# Small-angle scattering: how do size and $q$ window change the information in a curve?

A model Al-alloy wiring film holds dilute, identical, spherical solute clusters of uniform contrast and assumed diameter $D$ = 2 nm. We measure from $q_{\min}$ = 0.3 to $q_{\max}$ = 5 nm⁻¹, where $q=4\pi\sin\theta/\lambda$ for scattering angle $2\theta$ and wavelength $\lambda$. Assume single scattering by independent clusters, without noise or background.

**How do the parameter count, forward intensity and radius of gyration respond when one condition changes?**

## Tools

The pair-distance distribution $p(r)$ vanishes beyond $D_{\max}=D$, so

$$qI(q)=4\pi\int_0^D\frac{p(r)}{r}\sin(qr)\,dr$$

is band-limited. The Fourier sine series of $p/r$ gives

$$p(r)=\frac{r}{2\pi D}\sum_{n\ge1}q_nI_n\sin(q_nr),\qquad q_n=\frac{n\pi}{D},\quad I_n=I(q_n).$$

These Shannon samples fix $p$, hence the whole curve, and are the parameters of an indirect Fourier transform in this basis. Their number inside the window is, to within one,

$$N_s=D\,(q_{\max}-q_{\min})/\pi.$$

Matching the small-$q$ expansion to $I(0)(1-q^2R_g^2/3)$ and integrating termwise gives

$$I(0)=4\pi\int_0^D p\,dr=2\sum_n(-1)^{n+1}I_n,$$

$$R_g^2=\frac{\int_0^D r^2p\,dr}{2\int_0^D p\,dr}=\frac{D^2}{I(0)}\sum_n(-1)^{n+1}I_n\left(1-\frac{6}{n^2\pi^2}\right).$$

Restricting both sums to the window defines the estimates $\hat I$ and $\hat R_g$.

For a sphere, $I/I(0)=9(\sin x-x\cos x)^2/x^6$ with $x=qD/2$. Thus $I_n/I(0)$ is $9(2/n\pi)^6$ for odd $n$ and $9(2/n\pi)^4$ for even $n$, and $R_g=\sqrt{3/20}\,D$ = 0.775 nm.

## Predict first

1. **Double $q_{\max}$.** The sample spacing stays fixed, so $N_s$ gains 3.18. Even samples dominate the omitted tail and carry a minus sign, so $\hat I$ is too high. Summing their $n^{-4}$ tail, the excess falls roughly as the inverse cube of the last index: expect about an order of magnitude less.

2. **Coarsen the clusters to 3 nm.** $N_s$ and $R_g$, both proportional to $D$, rise by 50%. Sample 4 enters the window and lowers $\hat I/I(0)$ by $2I_4/I(0)$ = 0.0115.

3. **Raise $q_{\min}$ to 2 nm⁻¹.** $N_s$ loses 1.08. The window now starts above $\pi/D$ = 1.57 nm⁻¹, so sample 1 drops out and $\hat I/I(0)$ falls by $2I_1/I(0)$ = 1.20.

4. **Warm by 100 K.** Assume the clusters expand like free bulk Al, with a constant coefficient of 23.1 ppm/K (compiled value at 293 K, Kaye and Laby). $N_s$ and $R_g$ rise by 0.231%. The same samples stay inside, and $I_n/I(0)$ is independent of $D$, so the relative errors stay unchanged.

## Then calculate

| Case | $N_s$ | Change in $N_s$ | Samples | $\hat I/I(0)$ | $\hat R_g/R_g$ |
|---|---|---|---|---|---|
| Baseline | 2.992 | – | 1–3 | 1.0151 | 1.0164 |
| Doubled $q_{\max}$ | 6.175 | +106% | 1–6 | 1.0014 | 1.0016 |
| Coarsened | 4.488 | +50% | 1–4 | 1.0036 | 1.0041 |
| Raised $q_{\min}$ | 1.910 | −36.2% | 2–3 | -0.1831 | – |
| Warmed | 2.999 | +0.231% | 1–3 | 1.0151 | 1.0164 |

Doubling $q_{\max}$ cuts the excess in $\hat I$ by a factor of 11, as predicted. Raising $q_{\min}$ leaves two samples but makes $\hat I$ negative, so no radius is quoted. These estimates need the first sample, and therefore $q_{\min}$ no higher than $\pi/D$.

The steep fall of $I(q)/I(0)$ leaves sample 1 far above all the others, as the sphere curves for $D$ = 2 and 3 nm show, drawn with their Shannon samples from the baseline $q_{\min}$ = 0.3 nm⁻¹ upward. For the baseline clusters, raising $q_{\min}$ to 2 nm⁻¹ cuts off this dominant sample, whereas doubling $q_{\max}$ adds only the weak samples 4–6. Coarsening moves every sample to lower $q$ at the same height, which brings sample 4 below $q_{\max}$ = 5 nm⁻¹.

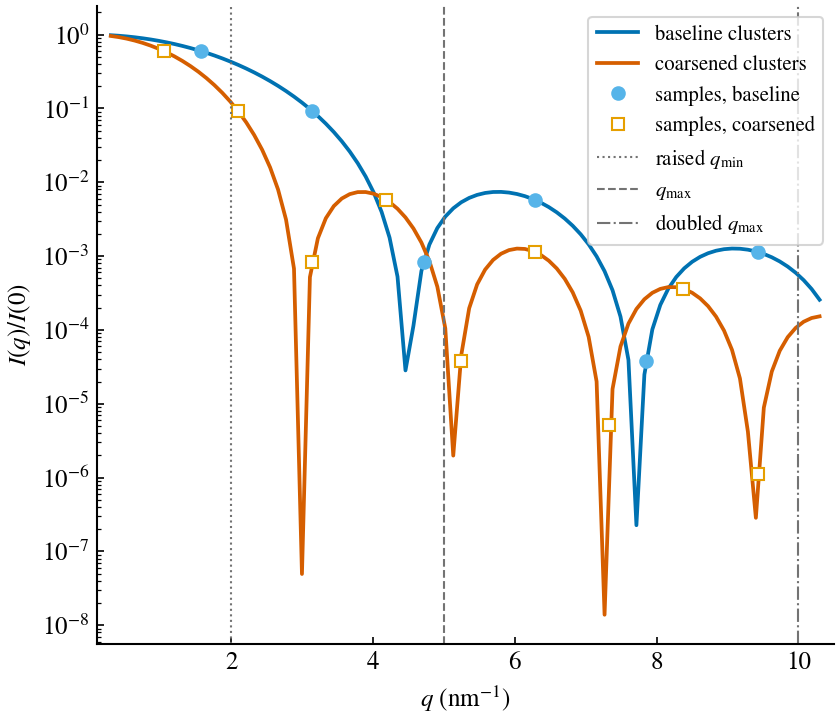

